\section*{Charging gap of the Kanamori shell: limits and scaling}

\subsection*{Model}

Take an isolated shell of $M$ degenerate orbitals, without hopping. The intraorbital repulsion is $U>0$, the Hund coupling $J>0$, the interorbital repulsion $U'=U-2J$. Orbital $m$ has occupation $n_m=n_{m\uparrow}+n_{m\downarrow}$, spin $\mathbf S_m$ (in units of $\hbar$) and pair annihilator $b_m=d_{m\downarrow}d_{m\uparrow}$. With $D=\sum_m n_{m\uparrow}n_{m\downarrow}$,
\begin{equation}
H=UD+\sum_{m<m'}\Big[\big(U'-\tfrac J2\big)n_mn_{m'}-2J\,\mathbf S_m\cdot\mathbf S_{m'}\Big]+J\sum_{m\ne m'}b_m^\dagger b_{m'} .
\end{equation}
Let $E(N)$ be the lowest energy with $N$ electrons. Moving one electron between two such shells costs
\begin{equation}
\Delta_N=E(N+1)+E(N-1)-2E(N),\qquad 0<N<2M .
\end{equation}

\subsection*{Gap versus filling}

Define $\mathbf S=\sum_m\mathbf S_m$ and $P=\sum_m b_m$. Then
\begin{align}
\sum_{m<m'}n_mn_{m'}&=\tfrac12N(N-1)-D,\\
2\sum_{m<m'}\mathbf S_m\cdot\mathbf S_{m'}&=\mathbf S^2-\tfrac34N+\tfrac32D,\\
\sum_{m\ne m'}b_m^\dagger b_{m'}&=P^\dagger P-D .
\end{align}
On substitution $D$ cancels:
\begin{equation}\label{eq:H}
H=\tfrac12\big(U-\tfrac52J\big)N(N-1)+\tfrac34JN-J\mathbf S^2+JP^\dagger P .
\end{equation}
The operators $P^\dagger$, $P$ and $\eta_z=(N-M)/2$ form a pseudospin $\eta$ that commutes with $\mathbf S$, so $P^\dagger P=\eta(\eta+1)-\eta_z(\eta_z-1)$.

For $J>0$ the energy favours the largest $S$ and the smallest $\eta$. Filling the spin-up levels first achieves both: $S=\frac12\min(N,2M-N)$, and $\eta=|\eta_z|$ because $P$ annihilates the state for $N\le M$, and $P^\dagger$ does for $N\ge M$. Hence
\begin{equation}\label{eq:E}
E(N)=\tfrac12(U-3J)N(N-1)+(M+2)J\max(0,N-M).
\end{equation}
The parabola contributes $U-3J$ to every gap; the kink adds $(M+2)J$ at $N=M$:
\begin{equation}\label{eq:gap}
\Delta_N=\begin{cases}U+(M-1)J,&N=M,\\ U-3J,&N\ne M.\end{cases}
\end{equation}
For $M\ge2$, Hund coupling raises the gap at half filling and lowers it at every other filling.

\subsection*{Dimensional analysis}

At temperature $T$, define $\Delta_N(T)$ by replacing $E(N)$ with the free energy $-k_BT\ln\mathrm{Tr}_N\,e^{-H/k_BT}$. Three energies leave two ratios, $j=J/U$ and $x=J/k_BT$. In \eqref{eq:H}, $U$ multiplies $N(N-1)/2$, whose second difference is 1. Therefore
\begin{equation}
\Delta_N(T)/U=1+j\,G_{N,M}(x),
\end{equation}
with $G_{N,M}$ dimensionless. The thermal crossover is set by $J$, independently of $U$.

\subsection*{Coupling $j$ (for $T=0$, $M\ge2$)}

The ratio of the two gaps in \eqref{eq:gap} is
\begin{equation}
\rho=\frac{1+(M-1)j}{1-3j}=\frac{M+2}{3(1-3j)}-\frac{M-1}{3}.
\end{equation}
Expanding the geometric series on either side of the pole,
\begin{equation}
\rho=\begin{cases}1+(M+2)j+3(M+2)j^2+O(j^3),&j\ll\frac13,\\[4pt]
-\dfrac{M-1}{3}-\dfrac{M+2}{9j}+O(j^{-2}),&j\gg\frac13.\end{cases}
\end{equation}
Define the crossover to strong filling dependence by $\rho=2$: it lies at $j_\times=1/(M+5)$.

Uncoupled shells at fixed mean filling take the lower convex hull of $E(N)$ as their energy per shell. For $j<j_1=1/3$ all gaps are positive and every integer filling is stable.

For $j>j_1$, $E$ is concave on each side of $N=M$, so the possible hull vertices are $0$, $M$ and $2M$. Fillings other than these disproportionate. For $0<N<M$, splitting into empty and half-filled shells gains, per shell,
\begin{equation}\label{eq:gain}
E(N)-\frac NM E(M)=\tfrac12(3J-U)N(M-N).
\end{equation}
Half filling stays stable while
\begin{equation}
E(0)+E(2M)-2E(M)=M\,[MU-2(M-1)J]>0,
\end{equation}
that is, for $j<j_2=M/[2(M-1)]$. Beyond $j_2$ it splits into empty and full shells, although $\Delta_M>0$.

\subsection*{Orbital number $M$ (for $T=0$, fixed $U$ and $J$)}

At $M=1$, $J$ drops out and $\Delta_1=U$. Each further orbital adds $J$ to the half-filled gap, and the Hund term equals $U$ at $M_\times=1+1/j$. For $M\gg M_\times$, $\Delta_M\simeq MJ$, with relative correction $(1/j-1)/M$.

The mean gap over the $2M-1$ fillings does not grow with $M$:
\begin{equation}
\bar\Delta=U-\frac{5(M-1)}{2M-1}J=U-\frac52J+\frac{5J}{4M}+O(JM^{-2}).
\end{equation}
The threshold $j_1$ is independent of $M$, while $j_2=\frac12+\frac1{2M}+O(M^{-2})$.

\subsection*{Temperature (for $M=N=3$)}

Of the 15 states at $N=2$, nine are triplets and one is $P^\dagger|0\rangle$. Of the 20 at $N=3$, four form a quartet and six come from $P^\dagger$ acting on one electron. The $N=4$ levels mirror those of $N=2$ under $\eta_z\to-\eta_z$. Equation \eqref{eq:H} gives:
\begin{center}
\begin{tabular}{cccc}
$N$ & $(S,\eta)$ & states & excitation energy\\ \hline
2, 4 & $(1,1/2)$ & 9 & $0$\\
2, 4 & $(0,1/2)$ & 5 & $2J$\\
2, 4 & $(0,3/2)$ & 1 & $5J$\\ \hline
3 & $(3/2,0)$ & 4 & $0$\\
3 & $(1/2,0)$ & 10 & $3J$\\
3 & $(1/2,1)$ & 6 & $5J$
\end{tabular}
\end{center}
Thus
\begin{equation}\label{eq:T}
\Delta_3(T)=U+2J+2k_BT\ln\frac{4+10e^{-3x}+6e^{-5x}}{9+5e^{-2x}+e^{-5x}} .
\end{equation}
For $x\gg1$, expand in $e^{-x}$:
\begin{equation}
\Delta_3(T)=U+2J-k_BT\Big[2\ln\tfrac94+\tfrac{10}{9}e^{-2x}+O(e^{-3x})\Big].
\end{equation}
For $x\ll1$, expand in cumulants. In units of $J$, the excitation energies have mean 3 and variance 3 at $N=3$, mean 1 and variance 2 at $N=2$:
\begin{equation}
\Delta_3(T)=U-2J+2k_BT\ln\tfrac43+\frac{J^2}{k_BT}+O(Jx^2).
\end{equation}
The slope $\partial\Delta_3/\partial J$ at fixed $U$ and $T$ thus runs from $+2$ at large $x$ to $-2$ at small $x$. By \eqref{eq:T} it vanishes at $x_*=0.494$. In a hot shell, Hund coupling lowers even the half-filled gap.

The scaled gap $[\Delta_3(T)-U]/k_BT$ from \eqref{eq:T} is plotted against $x$ for $M=N=3$, together with its small-$x$ expansion and its large-$x$ asymptote; at fixed $U$ and $T$ the slope of the curve is $\partial\Delta_3/\partial J$. The curve falls from $2\ln\frac43$ at $x=0$ to a minimum at $x_*=0.494$, where neither limiting form is accurate, and then rises along the line $2x-2\ln\frac94$.

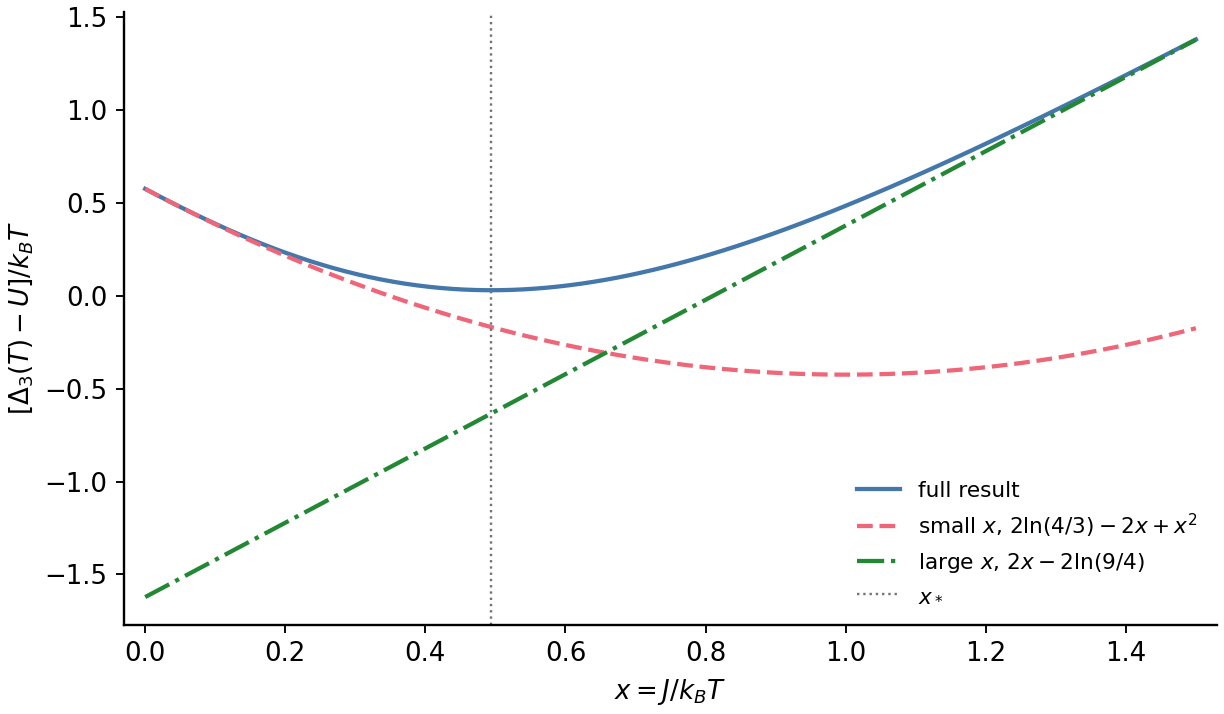

\subsection*{Numbers: a $t_{2g}^3$ shell}

Model the Mn site of SrMnO$_3$ as an isolated $t_{2g}^3$ shell, $M=N=3$, with assumed $U=3$ eV and $J=0.6$ eV. The results are the model's.

\begin{itemize}
\item Gaps: $\Delta_3=4.20$ eV, against $\Delta_2=\Delta_4=1.20$ eV; $\bar\Delta=1.80$ eV.
\item Coupling: $j=0.200$ lies between $j_\times=1/8$ and $j_1=1/3$. All integer fillings are stable, and $\rho=3.50$, against 2 at first order in $j$.
\item Thresholds: $j_1$ and $j_2$ correspond to $J=1$ eV and $2.25$ eV.
\item Temperature: at 300 K, $x=23.2$ and the gap is lowered by 41.9 meV. The slope changes sign at $k_BT=1.21$ eV.
\item Between the thresholds, at an assumed $J=1.2$ eV, $t_{2g}^3$ remains stable with $\Delta_3=5.40$ eV, while $\Delta_2=-0.600$ eV. By \eqref{eq:gain}, $3\,t_{2g}^2\to t_{2g}^0+2\,t_{2g}^3$ releases 0.600 eV per shell.
\end{itemize}